# Campbell–Fert–Jaoul law for the anisotropic magnetoresistance of dilute Fe in Ni

**Question.** A strong ferromagnet carries current in two parallel spin channels. Derive its relative resistivity difference between current parallel and perpendicular to the magnetisation, to leading order in the spin-orbit coupling of the d states. Evaluate the result for a model of dilute Fe in Ni.

**Answer to be derived.**

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=\gamma(\alpha-1),\qquad \alpha=\frac{\rho_\downarrow}{\rho_\uparrow},\qquad \gamma=\frac{3}{10}\left(\frac{\lambda}{\Delta}\right)^2 .$$

Here $\uparrow$ is the majority spin, $\downarrow$ the minority spin, and $\rho_\uparrow,\rho_\downarrow$ are the channel resistivities without spin-orbit coupling.

## Premises

1. The current is carried by s electrons in a spherical parabolic band, with the same density $n$ and mass $m_s$ in each spin channel. The temperature is low, and no scattering transfers momentum between the channels.
2. Independent Fe atoms are the scatterers. Their potential for s–s scattering depends on spin: it scatters majority electrons isotropically, at the rate $\Gamma_0$, and is neglected for minority electrons. Minority s electrons therefore scatter only into d states, at the rate $\Gamma_{sd}$ when spin-orbit coupling is absent.
3. The majority d states are full and lie below the Fermi level. The d states at the Fermi level are minority states, each lying $\Delta$ above its majority partner. Crystal-field splitting is neglected, both spins have the same radial function, and the d density of states is flat near the Fermi level.
4. The potential for s–d scattering is central and independent of spin. The d states carry no current.
5. The d states obey $H=-\Delta S_z+\lambda\,\mathbf L\cdot\mathbf S$, where $\mathbf L$ and $\mathbf S$ are dimensionless and $z$ is the magnetisation axis. Put $\varepsilon=\lambda/\Delta$. The expansion is in $\varepsilon$ at fixed $\alpha$.

## Step 1: spin mixing of the d states

Write

$$\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+).$$

The first term does not mix spins. Its level shifts leave the rates unchanged because the density of states is flat, and they alter the energy denominator $\Delta$ only at higher order.

The term $L_-S_+$ takes $|m,\downarrow\rangle$ to $|m-1,\uparrow\rangle$, with

$$\langle m-1|L_-|m\rangle=\sqrt{6+m-m^2}.$$

First-order perturbation theory gives the admixed amplitude $\tfrac{\varepsilon}{2}\sqrt{6+m-m^2}$. The state at the Fermi level therefore has majority-spin weight

$$b_m=\frac{\varepsilon^2}{4}(6+m-m^2)$$

in the orbital $m-1$. Normalisation leaves the weight $1-b_m$ in $|m,\downarrow\rangle$.

## Step 2: scattering rates as functions of direction

Let $\theta$ be the angle between the s-electron wavevector $\mathbf k$ and the magnetisation. A central potential couples the plane wave to the orbital $m$ with an amplitude whose modulus is proportional to $|Y_{2m}(\hat{\mathbf k})|$. The normalised weights $w_m=\frac{4\pi}{5}|Y_{2m}|^2$ are

$$w_0=\tfrac14(3\cos^2\theta-1)^2,\quad w_{\pm1}=\tfrac32\sin^2\theta\cos^2\theta,\quad w_{\pm2}=\tfrac38\sin^4\theta .$$

They satisfy $\sum_m w_m=1$ and

$$\sum_m m^2w_m=3\sin^2\theta\cos^2\theta+3\sin^4\theta=3\sin^2\theta .$$

By Fermi's golden rule the minority rate is $\Gamma_{sd}\sum_m w_m(1-b_m)$. The majority electrons acquire the additional rate $\Gamma_{sd}\sum_m w_{m-1}b_m$. With $m'=m-1$,

$$b_{m'+1}=\frac{\varepsilon^2}{4}(6-m'-m'^2).$$

Since $w_m=w_{-m}$, the terms linear in $m$ or $m'$ cancel, and both sums over $b$ equal the same function:

$$A(\theta)=\frac{\varepsilon^2}{4}(6-3\sin^2\theta)=\frac{3\varepsilon^2}{4}(1+\cos^2\theta).$$

Hence

$$\Gamma_\uparrow(\theta)=\Gamma_0+\Gamma_{sd}A(\theta),\qquad \Gamma_\downarrow(\theta)=\Gamma_{sd}\,[1-A(\theta)] .$$

Spin mixing opens s–d scattering to the majority electrons and removes the same amount from the minority electrons.

## Step 3: from rates to channel resistivities

Let a field $E$ act along $j$, and let $g_{\mathbf k}$ be the change of the s-electron occupation, which is odd in $\mathbf k$. Scattering back into $\mathbf k$ contributes nothing to the linearised Boltzmann equation, for two reasons:

- isotropic s–s scattering returns electrons in proportion to $\sum_{\mathbf k'}g_{\mathbf k'}=0$;
- the s–d rates are even in $\mathbf k$, so an odd $g_{\mathbf k}$ does not change the d occupations.

For carriers of charge $-e$ the stationary solution is therefore

$$g_{\mathbf k}=\frac{eEv_j}{\Gamma(\theta)}\frac{\partial f_0}{\partial \mathcal E},$$

where $f_0$ is the Fermi function and $\mathcal E$ the electron energy. Summing the current over the Fermi sphere gives the channel conductivity

$$\sigma_j=\frac{ne^2}{m_s}\left\langle\frac{3\hat k_j^2}{\Gamma(\theta)}\right\rangle ,$$

with $\langle\dots\rangle$ the average over directions.

Write $\Gamma=\bar\Gamma(1+\delta)$, where $\bar\Gamma$ is the rate without spin-orbit coupling and $\delta$ is of order $\varepsilon^2$. Because $\langle3\hat k_j^2\rangle=1$, inversion to first order gives

$$\rho_j=\frac{m_s}{ne^2}\left\langle3\hat k_j^2\,\Gamma(\theta)\right\rangle+O(\varepsilon^4).$$

For current along the magnetisation the weight is $3\cos^2\theta$. For perpendicular current, averaging over the azimuth gives $\tfrac32\sin^2\theta$. Thus

$$\langle3\cos^2\theta\,(1+\cos^2\theta)\rangle=\tfrac85,\qquad
\langle\tfrac32\sin^2\theta\,(1+\cos^2\theta)\rangle=\tfrac65 .$$

The corresponding averages of $A$ are

$$A_\parallel=\tfrac65\varepsilon^2=4\gamma,\qquad A_\perp=\tfrac9{10}\varepsilon^2=3\gamma,\qquad \gamma=\tfrac3{10}\varepsilon^2 .$$

With $\rho_\uparrow=m_s\Gamma_0/(ne^2)$ and $\rho_\downarrow=m_s\Gamma_{sd}/(ne^2)$, the channel resistivities to order $\varepsilon^2$ are

| Current direction | Majority channel | Minority channel |
|---|---|---|
| parallel | $\rho_\uparrow+4\gamma\rho_\downarrow$ | $\rho_\downarrow-4\gamma\rho_\downarrow$ |
| perpendicular | $\rho_\uparrow+3\gamma\rho_\downarrow$ | $\rho_\downarrow-3\gamma\rho_\downarrow$ |

## Step 4: combining the two channels

The channels conduct in parallel, so for each direction

$$\rho_j=\frac{\rho_{\uparrow j}\,\rho_{\downarrow j}}{\rho_{\uparrow j}+\rho_{\downarrow j}} .$$

In both rows of the table the denominator is $\rho_\uparrow+\rho_\downarrow$, and it cancels from the ratio:

$$\frac{\rho_\parallel}{\rho_\perp}=\frac{(1+4\gamma\alpha)(1-4\gamma)}{(1+3\gamma\alpha)(1-3\gamma)}+O(\varepsilon^3).$$

Expansion to first order in $\gamma$ gives

$$\frac{\rho_\parallel}{\rho_\perp}=1+(4\alpha-4-3\alpha+3)\gamma+O(\varepsilon^3),$$

and therefore

$$\boxed{\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=\gamma(\alpha-1),\qquad \gamma=\frac3{10}\left(\frac{\lambda}{\Delta}\right)^2}$$

to leading order.

The anisotropy is positive for $\alpha>1$ and vanishes at this order for $\alpha=1$. Both $\Gamma_0$ and $\Gamma_{sd}$ are proportional to the density of independent Fe scatterers, so $\alpha$ and the relative anisotropy do not depend on the Fe concentration within these premises.

## Numerical illustration: a model of dilute Fe in Ni

Take an assumed spin-orbit energy $\lambda=$ 0.1 eV, an assumed exchange splitting $\Delta=$ 1 eV and an assumed channel ratio $\alpha=$ 10. Then

$$\gamma=\frac3{10}\left(\frac{\lambda}{\Delta}\right)^2$$

equals 0.00300, and the law gives

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=\gamma(\alpha-1),$$

which is **2.70 percent**.

To see the combined effect of the expansions in Steps 3 and 4, with the rates kept to order $\varepsilon^2$, insert the rates of Step 2 into the conductivity formula of Step 3 and integrate over angle without expanding the reciprocals. The two channel conductivities are then added for each current direction. This gives 2.43 percent, which is lower than the leading-order value. Both percentages are results of the model with the assumed parameters.

The plot below shows both results as functions of the channel ratio $\alpha$, with $\lambda=$ 0.1 eV and $\Delta=$ 1 eV held fixed. They nearly coincide close to $\alpha=1$; as $\alpha$ grows, the result without expanded reciprocals falls increasingly below the straight line of the law.

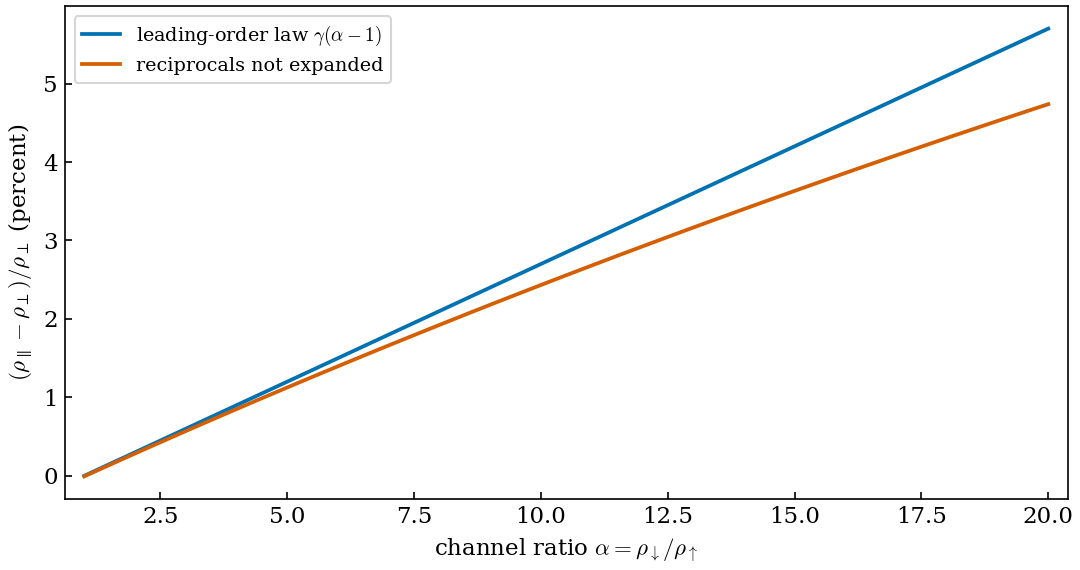

